Overlay from photon counts: a worked inverse problem

Two gratings of pitch P = 2000 nm lie side by side in one image: a high-contrast resist grating in the upper layer and an etched grating in the lower layer. From their photon counts we infer each grating's position and modulation, then the overlay, its standard error and the shot-noise bound for the same number of photons.

MODEL AND CONVENTIONS

Along the image coordinate x, each grating gives the mean intensity

I(x) = I₀[1 + m cos(2π(x − x₀)/P)], with 0 < m < 1.

Here x₀ is the position of an intensity maximum and m is the modulation. Both gratings share the same x axis, and P is known. The detector responds uniformly, photons are detected independently, and the field covers a whole number of periods. Overlay is defined as

Δ = x₀(resist) − x₀(etched).

A position read from a periodic image is defined up to multiples of P. We take both positions between 0 and P/4, the quadrant that the signs of the sums below select.

DATA

The counts were made for this exercise and are rounded to whole photons. All periods are folded onto one, which is divided into eight equal bins. Bin j is centred at x = jP/8.

j = 0: resist 186881, etched 200881
j = 1: resist 232255, etched 236732
j = 2: resist 215812, etched 221653
j = 3: resist 145962, etched 163980
j = 4: resist 63277, etched 99209
j = 5: resist 17403, etched 63387
j = 6: resist 34105, etched 78779
j = 7: resist 104522, etched 135331

Problem: find x₀ and m for each grating, find Δ, and carry the counting errors through to all of them.

STEP 1: FROM COUNTS TO PARAMETERS

Write θⱼ = jπ/4 and φ = 2πx₀/P. Integrating the intensity over a bin gives the probability that a detected photon falls in bin j:

pⱼ = (1/8)[1 + b cos(θⱼ − φ)], with b = ms and s = sin(π/8)/(π/8).

The factor s = 0.9745 is the loss of modulation caused by the bin width. From the counts nⱼ, form

N = Σ nⱼ, C = Σ nⱼ cos θⱼ, S = Σ nⱼ sin θⱼ.

Over eight equally spaced angles, the first, second and third harmonics each sum to zero. The expected values for given N are therefore (Nb/2) cos φ for C and (Nb/2) sin φ for S. Setting the measured sums equal to these values gives

tan φ = S/C, m = 2√(C² + S²)/(Ns), x₀ = Pφ/(2π).

C and S are positive for both gratings, so φ lies between 0 and π/2. The results are:

Resist: N = 1.000 × 10⁶, m = 0.8999, x₀ = 310.25 nm
Etched: N = 1.200 × 10⁶, m = 0.6004, x₀ = 302.63 nm

The overlay is Δ = 7.62 nm.

STEP 2: DOES ONE HARMONIC DESCRIBE THE COUNTS?

In the model, the sum D = Σ nⱼ exp(2iθⱼ) has mean zero. Each photon adds an independent term of modulus 1, so the mean of |D|²/N is 1. The data give 0.74 for the resist grating and 0.64 for the etched one. Both lie below the mean expected from counting noise, so this check gives no sign of a second harmonic.

STEP 3: HOW COUNTING ERRORS CARRY THROUGH

Position. To first order in the fluctuations, changing nⱼ by δnⱼ changes the phase by

δφ = Σ δnⱼ sin(θⱼ − φ)/(Nb/2).

For one photon, sin(θⱼ − φ) has mean 0 and mean square 1/2 under pⱼ. For N independent photons the numerator therefore has variance N/2, and

σ(φ)² = (N/2)/(Nb/2)² = 2/(Nb²),
σ(x₀) = [P/(2π)] √(2/N)/b.

Modulation. To first order, the estimate of b is the average of 2cos(θⱼ − φ) over the photons. This quantity has mean b and mean square 2, hence variance 2 − b² per photon. Dividing by s converts b to m:

σ(m) = √[(2 − b²)/N]/s.

With the inferred values inserted:

Resist: σ(x₀) = 0.51 nm, σ(m) = 0.0011
Etched: σ(x₀) = 0.70 nm, σ(m) = 0.0012

The photons of the two gratings are independent, so the variances of the positions add:

σ(Δ) = √[σ(x₀, resist)² + σ(x₀, etched)²] = 0.87 nm.

The answer for the overlay is Δ = 7.62 nm with a standard error of 0.87 nm.

STEP 4: THE BOUND FOR ANY UNBIASED ESTIMATE

Suppose now that every photon's position is available without binning. With u = 2π(x − x₀)/P, the probability density of a photon is proportional to 1 + m cos u. The derivative of its logarithm with respect to x₀ is

(2π/P) m sin u/(1 + m cos u).

The Fisher information per photon is the mean square of this derivative under the photon density:

J = (2π/P)² ⟨m² sin²u/(1 + m cos u)⟩,

where ⟨…⟩ is a uniform average over one period. To evaluate it, write

m² sin²u = (1 − m cos u)(1 + m cos u) − (1 − m²).

After division by 1 + m cos u, the average becomes

1 − ⟨m cos u⟩ − (1 − m²)⟨1/(1 + m cos u)⟩.

The second term vanishes, and ⟨1/(1 + m cos u)⟩ = 1/√(1 − m²). Hence

J = (2π/P)² q, with q = 1 − √(1 − m²).

For m < 1 the density is smooth and positive, so the Cramér–Rao theorem applies. Any estimate that is unbiased for x₀ in an open interval around the true value, shorter than P, has variance at least 1/(NJ). Its standard deviation is therefore at least

B = P/(2π√(Nq)).

An estimate that must also work for unknown m is unbiased at the true m as well, so it obeys the same bound.

With the inferred m, B is 0.42 nm for the resist grating and 0.65 nm for the etched one. For the difference of independent, unbiased position estimates, the bounds add in quadrature:

B(Δ) = 0.78 nm.

STEP 5: THE ERROR OF THE INFERRED BOUND

The bound inherits an error from m. At fixed N, differentiating ln B gives

δB/B = −m δm/[2q√(1 − m²)].

A modulation that is read too high thus makes the bound too low. Inserting σ(m) gives relative standard errors of 0.21 % for the resist grating and 0.23 % for the etched one. Since B(Δ) δB(Δ) is the sum of B δB over the two gratings, the standard error of B(Δ) is 0.0013 nm.

WHAT THE PHASE READING COSTS

The variance from Step 3 divided by the squared bound is 2q/(ms)². For the resist grating this ratio is 1.47; for the etched grating it is 1.17. Both variances scale as 1/N at fixed m, so the ratio is also the factor by which the photon number must grow for the phase reading to reach the bound of the original image.

For ever finer bins s tends to 1, and the ratio becomes

2q/m² = 2/[1 + √(1 − m²)].

It rises from 1 for m → 0 to 2 for m → 1. The higher the contrast, the larger the share of the position information that the first-harmonic phase leaves unused.

Eight bins are compared here with the limit of ever finer bins: the ratio of the phase reading's variance to the squared bound is plotted against m, at equal photon number for reading and bound, with the inferred modulations of the two gratings marked. Both curves climb most steeply towards m = 1. The eight-bin curve lies higher by the constant factor 1/s² = 1.05, so most of the resist grating's excess over the bound comes from its high contrast and not from the binning.

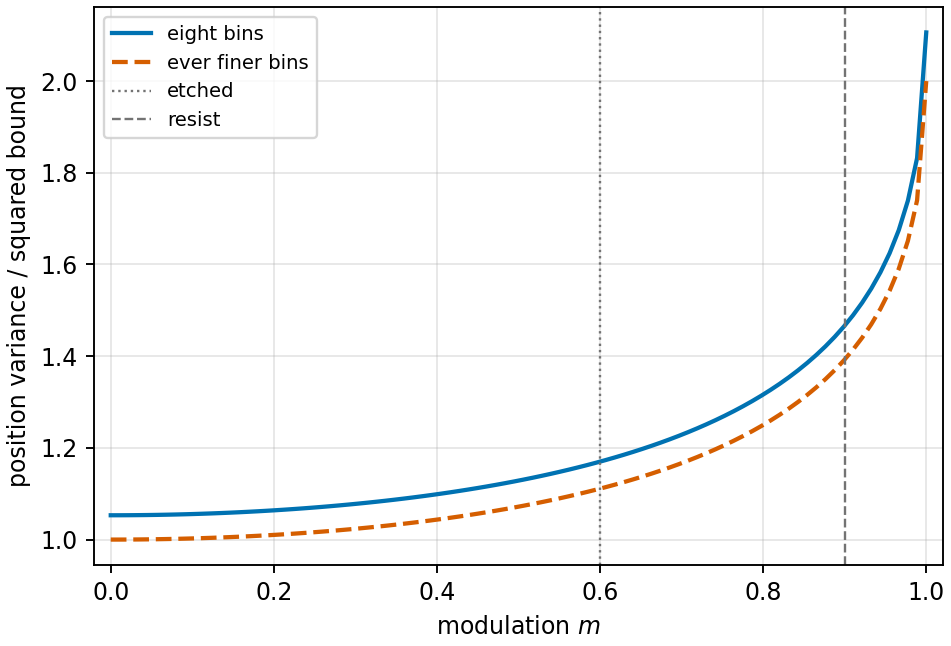

